Dear Anna,

A 6j symbol {j1 j2 j3; j4 j5 j6} with six large spins is governed by a tetrahedron with edge lengths J_i = j_i + 1/2:

  {6j} ≈ cos( Σ J_i θ_i + π/4 ) / √(12πV).   (PR)

V is the volume, and θ_i is the exterior dihedral angle at edge i, that is, the angle between the outward normals of the two faces meeting there. The seven problems below build this Ponzano-Regge formula and then turn it into a benchmark for your coupling-coefficient routine.

Conventions. The vertices are P, Q, R, T, and the edges are J1 = PQ, J2 = PR, J3 = QR, J4 = RT, J5 = QT, J6 = PT. The faces are then the triads (123), (156), (426), (453), and J4 lies opposite J1. All J_i grow in proportion, the triangle inequalities are strict, and V² > 0. "Leading order" refers to this limit, and J without an index denotes the common size of the edges.

PROBLEM 1. Express the dihedral angle at J1 and the volume through the edge lengths.

Solution. Let A and A' be the areas of the faces (123) and (156), and φ1 = π − θ1 the interior angle between them. Put PQ on the z axis with P at the origin. R then has height z_R = (J1² + J2² − J3²)/(2J1) and distance d_R from the axis, where A = J1 d_R/2. T has height z_T = (J1² + J6² − J5²)/(2J1) and distance d_T, where A' = J1 d_T/2. The law of cosines for RT reads

  J4² = J2² + J6² − 2 z_R z_T − 8AA' cos φ1 / J1².

Multiplying by 2J1² and collecting terms gives

  16AA' cos φ1 = N,
  N = J1²(−J1² + J2² + J3² + J5² + J6² − 2J4²) + (J2² − J3²)(J5² − J6²).   (1)

The volume is one third of the base A times the height of T above it, d_T sin φ1. Since sin φ1 = sin θ1,

  V = 2AA' sin θ1 / (3J1).   (2)

PROBLEM 2. Prove the Schläfli identity Σ J_i dθ_i = 0, and find how the angles of a regular tetrahedron respond to one edge.

Solution. Let n_a be the outward unit normals and A_a the areas of the four faces. The area vectors of a closed surface add to zero, Σ_a A_a n_a = 0. The matrix G_ab = n_a·n_b = cos θ_ab therefore satisfies Σ_b G_ab A_b = 0. Differentiate Σ_ab A_a G_ab A_b = 0. The terms with dA vanish by the previous relation, which leaves

  Σ_{a<b} A_a A_b sin θ_ab dθ_ab = 0.

By (2), A_a A_b sin θ_ab = (3/2) V J_ab, where J_ab is the edge shared by faces a and b. Dividing by the common factor proves the identity.

Define S = Σ J_i θ_i. Then dS = Σ θ_i dJ_i, so

  ∂S/∂J_i = θ_i,  ∂θ_i/∂J_k = ∂θ_k/∂J_i.   (3)

Now let J1 = x and set the other five edges to 1. Applying (1) to each edge in turn gives

  cos θ1 = 2/(4 − x²) − 1,
  cos θ4 = 2x²/3 − 1,
  cos θ_k = −x/√(3(4 − x²)) for k = 2, 3, 5, 6.

At x = 1 this yields ∂θ4/∂J1 = −√2 and ∂θ_k/∂J1 = √2/3. None of these five derivatives is zero, which Problem 4 will need.

PROBLEM 3. Read the recurrence of the 6j symbol in j1 as geometry.

Solution. Setting one spin of the Biedenharn-Elliott identity to 1 gives a three-term recurrence. Write f(J1) for the 6j symbol at fixed j2, ..., j6, and K_i = j_i(j_i + 1). For j1 > 0 it reads

  p(J1 + 1/2) f(J1 + 1) + p(J1 − 1/2) f(J1 − 1) = 2q(J1) f(J1),   (4)

  p(x) = (1/x) √{ [x² − (J2 − J3)²] [(J2 + J3)² − x²] [x² − (J5 − J6)²] [(J5 + J6)² − x²] },

  2q = −(2j1 + 1) [ K1(−K1 + K2 + K3 + K5 + K6 − 2K4) + (K2 − K3)(K5 − K6) ] / K1.

By Heron's formula the root is 16AA' for an edge of length x, so p = 16AA'/x. In q, insert K_i = J_i² − 1/4 and 2j1 + 1 = 2J1. The square bracket becomes N of (1) plus terms of order J², while N itself is of order J⁴. Hence

  q = −N/J1 + O(J) = p cos θ1 + O(J),   (5)

where p is of order J³. The correction is smaller than p by two powers of J. It therefore enters neither the leading order nor the next one.

PROBLEM 4. Solve (4) with a wave f = a exp(iΦ) whose amplitude a and local frequency Φ' vary slowly, and combine the recurrences in all six spins.

Solution. A prime denotes d/dJ1. To first order in slow derivatives,

  a(J1 ± 1) = a ± a',
  p(J1 ± 1/2) = p ± p'/2,
  Φ(J1 ± 1) = Φ ± Φ' + Φ''/2.

At leading order (4) becomes the eikonal equation

  cos Φ' = cos θ1, so Φ' = ±θ1,   (6)

up to multiples of 2π, which a unit step in j1 does not detect. For Φ' = θ1 the next order is

  p a θ1' cos θ1 + (p' a + 2p a') sin θ1 = 0.

Multiplied by a, this is (a² p sin θ1)' = 0, and the other sign gives the same equation. By (2), p sin θ1 = 16AA' sin θ1/J1 is a constant multiple of V. So a²V does not depend on J1.

The 6j symbol keeps its value under the relabellings of the tetrahedron, so a recurrence of this form holds in each spin. I take as a premise that the leading term is a sum of waves with smooth amplitudes and frequencies in all six lengths. Each wave then has ∂Φ/∂J_i = ε_i θ_i with ε_i = ±1, and a²V is constant.

The signs ε_i cannot change within the allowed region, for two reasons. First, every θ_i stays strictly between 0 and π. Second, the region is connected: the Gram matrix of the three edge vectors at a vertex is linear in the squared lengths, and positive definite matrices form a convex set.

The signs are also equal. Equality of mixed derivatives of Φ requires ε_1 ∂θ_1/∂J_k = ε_k ∂θ_k/∂J_1. By (3) the two derivatives of the angles agree, and by Problem 2 they are nonzero at the regular tetrahedron. Hence ε_k = ε_1 for every k, and Φ = ±S + constant. The 6j symbol is real, so

  {6j} ≈ C cos(S + δ) / √V.   (7)

Here the Schläfli identity does its work: through (3), the single function S solves the eikonal equations of all six recurrences. C and δ do not change under unit steps of any spin. They could still depend on which spins are integers and which are half-integers, so the next two problems leave that pattern open.

PROBLEM 5. Find C from the orthogonality relation Σ_{j1} (2j1 + 1)(2j4 + 1) {6j}² = 1, with j2, ..., j6 fixed.

Solution. The premise is that the interval with V² > 0 supplies the leading part of the sum. Write cos² = 1/2 + (1/2) cos(2(S + δ)). The second term changes its phase by 2θ1 per step, which lies strictly between 0 and 2π, so it cancels at leading order. With the sum replaced by an integral,

  2 J4 ∫ (C²/V) J1 dJ1 = 1.   (8)

For the integral, put X = J1². Equations (1) and (2) give

  24² X V² = (16AA')² − N².

On the right the X⁴ terms cancel, the constant terms cancel, and the X³ term is −4J4² X³. So V² is a quadratic in X,

  V² = (J4/12)² (X − X1)(X2 − X),

where X1 and X2 are the squared lengths at which the tetrahedron is flat. Therefore

  ∫ J1 dJ1 / V = (6/J4) ∫ dX / √((X − X1)(X2 − X)) = 6π/J4,

because the last integral, taken from X1 to X2, equals π. Equation (8) becomes 12πC² = 1. We choose C = 1/√(12π) > 0 and leave the sign to δ.

PROBLEM 6. Find δ from the largest values of j1.

Solution. Since δ is constant, one convenient shape suffices. Choose j2, ..., j6 such that the tetrahedron, at its largest J1 = J_t, flattens into a strictly convex quadrilateral with diagonals J1 and J4. For large spins such choices exist for every allowed pattern of integers and half-integers.

(a) Sign at the end. The Racah sum is a positive factor times Σ_t (−1)^t w_t with w_t > 0. Here t runs from the largest triad sum to the smallest of the three sums j1+j2+j4+j5, j2+j3+j5+j6 and j3+j1+j6+j4. The largest j1 is the smaller of j2 + j3 and j5 + j6. There, one triad sum equals n = j2 + j3 + j5 + j6, which is also an upper limit. Only t = n remains, and the 6j symbol has the sign (−1)^n.

(b) From the end to J_t. Beyond J_t we have V² < 0, so N² > (16AA')² and q > p. To leading order, 2q > p(J1 + 1/2) + p(J1 − 1/2). Let ρ(J1) = f(J1 − 1)/f(J1). At the largest j1 the coefficient p(J1 + 1/2) vanishes, and (4) gives ρ = 2q/p(J1 − 1/2) > 1. Below that,

  ρ(J1) = [2q − p(J1 + 1/2)/ρ(J1 + 1)] / p(J1 − 1/2) > 1

whenever ρ(J1 + 1) > 1. So f keeps the sign (−1)^n and grows inward as far as J_t. Seen from the allowed side, it decays outward.

(c) Through J_t. A diagonal of the flat convex shape has θ1 = 0, so near J_t we can write θ1² = g (J_t − J1) with g > 0. To leading order (4) turns into f'' = −g (J_t − J1) f. The solution that decays outward is (−1)^n times a positive multiple of Ai(−z), with z = g^(1/3) (J_t − J1). For large z,

  Ai(−z) ≈ cos( (2/3) z^(3/2) − π/4 ) / (√π z^(1/4)).

Here (2/3) z^(3/2) is the integral of θ1 from J1 to J_t, which by (3) equals S_t − S, where S_t is the value of S at J_t. So f has the phase factor (−1)^n cos(S − S_t + π/4).

(d) The value S_t. In the flat shape the two diagonals have θ = 0, and the four sides have θ = π. Therefore

  S_t = π(J2 + J3 + J5 + J6) = π(n + 2).

The triad conditions make n an integer, so cos(S − S_t + π/4) = (−1)^n cos(S + π/4). The two signs cancel, which leaves δ = π/4. With C from Problem 5, equation (7) is the Ponzano-Regge formula (PR).

PROBLEM 7. Apply (PR) to the equilateral symbol {j j j; j j j} with j = 10, 20 and 40, and compare with the Racah sum.

Solution. With J = j + 1/2 on every edge, Problem 2 at x = 1 gives cos θ = −1/3, so θ = 1.9106 rad. The quadratic of Problem 5 gives V = √2 J³/12. Hence

  {j j j; j j j} ≈ E cos(6Jθ + π/4),  E = 1/√(√2 π J³).

The last entry of each block is the difference between the two values, divided by the envelope E.

j = 10
  envelope E: 0.01394
  cosine: −0.2026
  formula (PR): −0.002825
  Racah sum: −0.002919
  difference / E: 0.0068

j = 20
  envelope E: 0.005111
  cosine: −0.9849
  formula (PR): −0.005034
  Racah sum: −0.005029
  difference / E: 9.6 × 10⁻⁴

j = 40
  envelope E: 0.001841
  cosine: 0.9936
  formula (PR): 0.001829
  Racah sum: 0.001828
  difference / E: 3.0 × 10⁻⁴

In all three cases the difference stays below one fiftieth of the envelope. Divided by the coefficient itself, the difference at j = 10 is 0.032, the largest of the three, and the cosine there is the smallest in magnitude. Set the tolerance of your test relative to E, since a relative error grows without bound where the coefficient passes through zero.

Formula (PR), drawn as a curve, is compared with the Racah sum, drawn as points, for the symbol {j1 j j; j j j}, where j = 10 is held fixed and j1 runs over the integers with V² > 0. The points follow the curve through its oscillations, and the gap is widest at j1 = 0, where the edge J1 = 1/2 is not large.

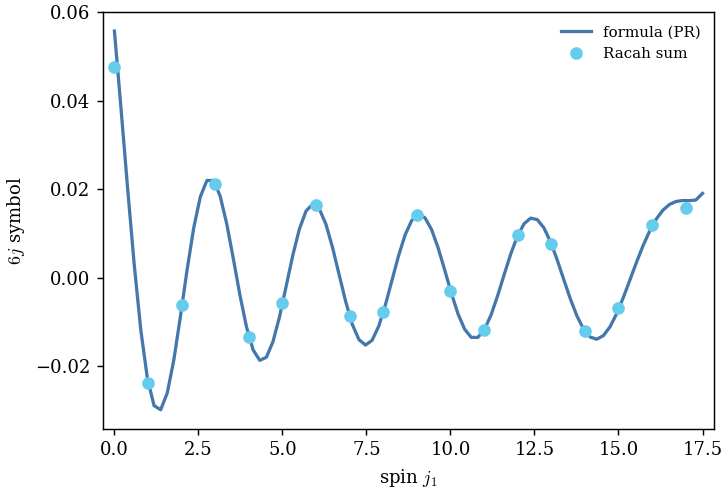

The benchmark also catches a missing 1/2. If j replaces J in the phase, the phase drops by 3θ = 5.732 rad, whatever the value of j, so larger spins do not cure the mistake. At j = 20, with E unchanged, the formula would then return −0.003825 instead of −0.005034.

With best wishes,
Martin